Dear colleague,

For a given depth and gravity, three band edges of a Schrödinger equation fix the profile and speed of a cnoidal wave in your flume. The six problems below derive this.

Let $u(x)$ be real and smooth with period $L$, let primes denote $d/dx$, and consider on the whole line

$$-y''+uy=Ey .$$

I assume that a finite number $g$ of gaps is open, so that the spectrum is $[E_0,E_1]\cup[E_2,E_3]\cup\dots\cup[E_{2g},\infty)$ with $E_0<E_1<\dots<E_{2g}$. The $j$-th open gap is $(E_{2j-1},E_{2j})$, and I write

$$R(E)=\prod_{k=0}^{2g}(E-E_k),\qquad \sigma=\sum_{k=0}^{2g}E_k .$$

**Problem 1.** For $E<E_0$, find differential equations for $G(x,E)$, the diagonal value of the Green function of $-d^2/dx^2+u-E$.

**Solution.** Floquet's theorem gives two solutions with $\psi_\pm(x+L)=\rho^{\pm1}\psi_\pm(x)$ and $0<\rho<1$. The decaying Green function is $\psi_+(x_>)\psi_-(x_<)/W$, where $x_>$ and $x_<$ are the larger and smaller of its arguments and $W=\psi_+\psi_-'-\psi_+'\psi_-$ is constant. Hence $G=\psi_+\psi_-/W$, which is periodic.

Scale the solutions so that $W=1$. Then

$$G''=2(u-E)G+2\psi_+'\psi_-',\qquad G'^2-1=4G\,\psi_+'\psi_-' .$$

Eliminating $\psi_+'\psi_-'$ gives

$$2GG''-G'^2-4(u-E)G^2=-1. \tag{1}$$

Differentiating the expression for $G''$ instead gives a linear equation,

$$G'''=4(u-E)G'+2u'G, \tag{2}$$

which the product of any two solutions satisfies by the same steps.

**Problem 2.** Let $\mu_j(x)$ be the eigenvalue of the Dirichlet problem $y(x)=y(x+L)=0$ that lies in $[E_{2j-1},E_{2j}]$. Show that for $E<E_0$, with the positive root,

$$G(x,E)=\frac{\prod_{j=1}^{g}\bigl(\mu_j(x)-E\bigr)}{2\sqrt{-R(E)}}. \tag{3}$$

**Solution.** Fix $x$, and take solutions $C,S$ with $C(x)=S'(x)=1$ and $C'(x)=S(x)=0$. Define

$$D=S(x+L),\qquad \Delta=\tfrac12\bigl[C(x+L)+S'(x+L)\bigr]=\tfrac12(\rho+\rho^{-1}).$$

I use the following theorems on Hill's equation with a real periodic coefficient.

- $D$ and $\Delta$ are entire functions of $E$ of order $1/2$. As $E=-p^2\to-\infty$, $D\sim\sinh(pL)/p$ and $\Delta\sim\cosh pL$.
- The zeros of $\Delta^2-1$ are simple at $E_0,\dots,E_{2g}$ and double at the closed gaps, and there are no others.
- The zeros of $D$ are the Dirichlet eigenvalues. They are simple, and there is one for each gap, open or closed, lying in it or on its edge.

For $E<E_0$ we have $D\neq0$, so $\psi_\pm(x)\neq0$ and we may rescale to $\psi_\pm=C+b_\pm S$. Evaluation at $x+L$ gives $\rho^{\pm1}=C(x+L)+b_\pm D$. Therefore $W=b_--b_+=(\rho^{-1}-\rho)/D$, and

$$G=\frac{D}{\rho^{-1}-\rho},\qquad 4G^2=\frac{D^2}{\Delta^2-1}. \tag{4}$$

By Hadamard's theorem an entire function of order below one is a constant times the product over its zeros. At each closed gap both $D^2$ and $\Delta^2-1$ have a double zero, and these factors cancel. What remains is

$$4G^2=-A(x)\,\frac{P^2}{R},\qquad P(x,E)=\prod_{j=1}^{g}\bigl(E-\mu_j(x)\bigr).$$

As $E\to-\infty$, both $4G^2$ and $-P^2/R$ behave as $-1/E$, so $A=1$. Since $D$ is positive in that limit and has no zero below $E_0$, $G$ is positive there, which proves (3).

**Problem 3.** Express $u$ through the $\mu_j$, and find how the $\mu_j$ vary with $x$.

**Solution.** The $\mu_j$ are simple zeros of $D$ and hence smooth in $x$. Insert (3) into (1):

$$2PP''-P'^2-4(u-E)P^2=4R(E). \tag{5}$$

Both sides are polynomials in $E$, so (5) holds for every $E$.

The polynomial $P$ has leading coefficient one, so $P'$ and $P''$ have degree at most $g-1$, and the first two terms do not contribute to $E^{2g}$. The coefficient of that power is $-4u-8\sum_j\mu_j$ on the left and $-4\sigma$ on the right. This gives the **trace formula**

$$u(x)=\sum_{k=0}^{2g}E_k-2\sum_{j=1}^{g}\mu_j(x). \tag{6}$$

Next put $E=\mu_j(x)$ in (5). There $P=0$ and $P'=-\mu_j'\prod_{l\ne j}(\mu_j-\mu_l)$, which gives the **Dubrovin equations**

$$\mu_j'^2=\frac{-4R(\mu_j)}{\prod_{l\ne j}(\mu_j-\mu_l)^2}. \tag{7}$$

Inside a gap an odd number of the factors of $R$ is negative, so the right side is positive. Thus $\mu_j$ cannot turn back before it reaches an edge of its gap.

**Problem 4.** Find all potentials with $g=1$, and show that any three edges $E_0<E_1<E_2$ can occur.

**Solution.** With $P=E-\mu$, equation (7) reads

$$\mu'^2=4(\mu-E_0)(\mu-E_1)(E_2-\mu). \tag{8}$$

Differentiating (5) with respect to $E$ and then setting $E=\mu$ gives

$$\mu''=-2\frac{dR}{dE}\Big|_{E=\mu}. \tag{9}$$

This is positive at $E_1$ and negative at $E_2$, so $\mu$ cannot rest at an edge. At a maximum $x_0$ of the periodic function $\mu$ we therefore have $\mu=E_2$ and $\mu'=0$, and these data determine a unique solution of (9).

I use Jacobi functions of parameter $m$, with $\mathrm{cn}^2=1-\mathrm{sn}^2$, $\mathrm{dn}^2=1-m\,\mathrm{sn}^2$ and $d\,\mathrm{sn}\,z/dz=\mathrm{cn}\,z\;\mathrm{dn}\,z$. The complete elliptic integrals of the first and second kind are $K(m)$ and $\mathcal E(m)$. Put

$$\kappa^2=E_2-E_0,\qquad m=\frac{E_2-E_1}{E_2-E_0},\qquad z=\kappa(x-x_0),$$

and try $\mu=E_2-m\kappa^{2}\operatorname{sn}^2z$. The three brackets in (8) become $\kappa^{2}\operatorname{dn}^2z$, $m\kappa^{2}\operatorname{cn}^2z$ and $m\kappa^{2}\operatorname{sn}^2z$, and four times their product is $\mu'^2$. So (8) holds, and (9) follows by differentiation. The trace formula then forces

$$u=E_0+E_1-E_2+2\kappa^{2}m\operatorname{sn}^2z. \tag{10}$$

This is the **Lamé potential** of degree one, with least period $\frac{2}{\kappa}K(m)$.

Conversely, define $\mu$ and $u$ in this way from any three edges. The two sides of (5) are then cubics in $E$ with the same two leading coefficients, and by (8) and (9) they have the same value and slope at $E=\mu$. They are therefore equal. Differentiating (5) in $x$ shows that $P$ solves (2).

For sufficiently negative $E$, the solutions of (2) are spanned by $\psi_+^2$, $\psi_+\psi_-$ and $\psi_-^2$, so the periodic ones are multiples of $G$. Equations (1) and (5) fix the multiple, and (4) gives $D^2/(\Delta^2-1)=-P^2/R$, which extends analytically in $E$. The zeros and poles of odd order lie at the band edges on the left and at $E_0,E_1,E_2$ on the right. Hence (10) has one open gap and the prescribed edges.

**Problem 5.** Identify the periodic travelling waves on shallow water with one-gap potentials, and find their speed.

**Solution.** Take right-going waves on an incompressible, inviscid layer of mean depth $h$ over a flat bed, in irrotational flow without surface tension. Let the wave height be small against $h$, and $h$ small against the wavelength. My model for the elevation $\eta(x,t)$ is then the Korteweg–de Vries equation

$$\eta_t+c_0\eta_x+\frac{3c_0}{2h}\eta\eta_x+\frac{c_0h^2}{6}\eta_{xxx}=0,\qquad c_0=\sqrt{a_gh},$$

where $a_g$ is the gravitational acceleration. The substitution $u=-3\eta/(2h^3)$ turns it into

$$u_t+c_0u_x+\frac{c_0h^2}{6}\,(u_{xxx}-6uu_x)=0 .$$

For a one-gap potential, $P=E-(\sigma-u)/2$ solves (2). On substitution the terms in $E$ cancel, leaving

$$u'''-6uu'=-2\sigma u'. \tag{11}$$

Thus $u(x-ct)$ solves the wave equation with

$$c=c_0\left[1-\frac{h^2}{3}(E_0+E_1+E_2)\right]. \tag{12}$$

Conversely, a travelling wave obeys (11) with $\sigma$ defined by its speed. Two integrations, with $u=\sigma-2\mu$, give $\mu'^2=-4R(\mu)$ for a cubic $R$ with leading coefficient one and root sum $\sigma$. A nonconstant periodic $\mu$ turns at two simple roots with $R<0$ between them, so the third root lies below both. This is (8), and the wave has the form (10).

By the trace formula the surface is $\eta=\tfrac{2}{3}h^3(2\mu-\sigma)$. The Dirichlet eigenvalue is thus at $E_2$ under a crest, of elevation $\eta_c$, and at $E_1$ under a trough, of elevation $\eta_t^{\min}$. With the wave height $H=\eta_c-\eta_t^{\min}$,

$$\eta=\eta_t^{\min}+H\,\mathrm{cn}^2\bigl[\kappa(x-x_0-ct)\bigr],$$

$$H=\tfrac{4}{3}h^3(E_2-E_1),\qquad \eta_c+\eta_t^{\min}=-\tfrac{4}{3}h^3E_0. \tag{13}$$

**Problem 6.** Suppose you make a cnoidal wave of height $H$ = 4.0 cm and wavelength $\lambda$ = 3.0 m on water of mean depth $h$ = 0.20 m. With an assumed $a_g$ = 9.8 m/s², find the model's band edges, crest, trough and speed.

**Solution.** Equation (13) gives $m\kappa^2=3H/(4h^3)$, and the period of (10) gives $\kappa=\frac{2}{\lambda}K(m)$. Together,

$$mK(m)^2=\frac{3H\lambda^2}{16h^3}.$$

The left side rises monotonically from zero to infinity on $0<m<1$, so there is one root.

Because $h$ is the mean depth, $\eta$ and $u$ have zero mean. The mean of $m\,\mathrm{sn}^2z=1-\mathrm{dn}^2z$ is $1-\mathcal E/K$, so (10) and the definitions of $\kappa$ and $m$ give

$$E_0=\kappa^2\Bigl(\frac{2\mathcal E}{K}-2+m\Bigr),\quad E_1=\kappa^2\Bigl(\frac{2\mathcal E}{K}-1\Bigr),\quad E_2=\kappa^2\Bigl(\frac{2\mathcal E}{K}-1+m\Bigr).$$

Your wave has $H\lambda^2/h^3$ = 45, and these formulas with (12) and (13) yield:

| Quantity | Value |
|---|---|
| $m$ | 0.9561 |
| $\kappa$ | 1.98 m⁻¹ |
| $E_0$ | −1.31 m⁻² |
| $E_1$ | −1.14 m⁻² |
| $E_2$ | 2.61 m⁻² |
| Crest elevation | 2.70 cm |
| Trough elevation | −1.30 cm |
| Speed $c$ | 1.397 m/s |
| Wave period $\lambda/c$ | 2.15 s |

As $H\to0$ at fixed wavelength, $m\to0$ and the gap closes: $E_0\to0$ and $E_1,E_2\to(\pi/\lambda)^2$. Equation (12) then gives $c=c_0[1-2\pi^2h^2/(3\lambda^2)]$ = 1.359 m/s, so your wave of finite height is faster by 2.8 percent.

Since your $E_0$ is negative, (13) puts the crest farther above the mean level than the trough lies below it. You can also read (12) and (13) backwards: the wave height gives the gap width $E_2-E_1$, the sum of the crest and trough elevations gives $E_0$, and the speed gives $E_0+E_1+E_2$. These three readings determine all three band edges of the wave.

The gap between $E_1$ and $E_2$ opens from $(\pi/\lambda)^2$ and widens in proportion to the wave height in the figure, where I plot the three edges against $H$ at fixed $\lambda$ = 3.0 m and $h$ = 0.20 m. Meanwhile $E_0$ falls below zero and the lowest band $[E_0,E_1]$ narrows. At your height of 4.0 cm this band is only 0.17 m⁻² wide, against 3.75 m⁻² for the gap.

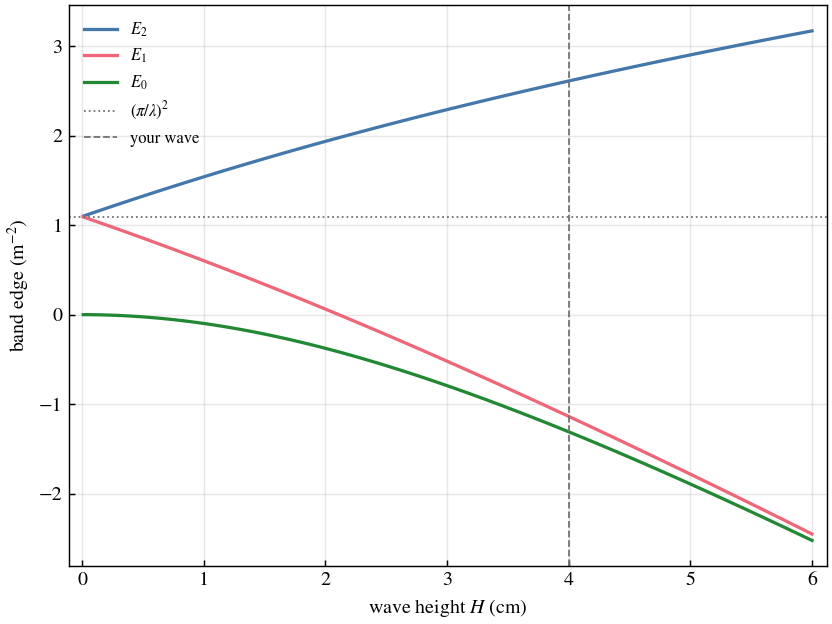

Best regards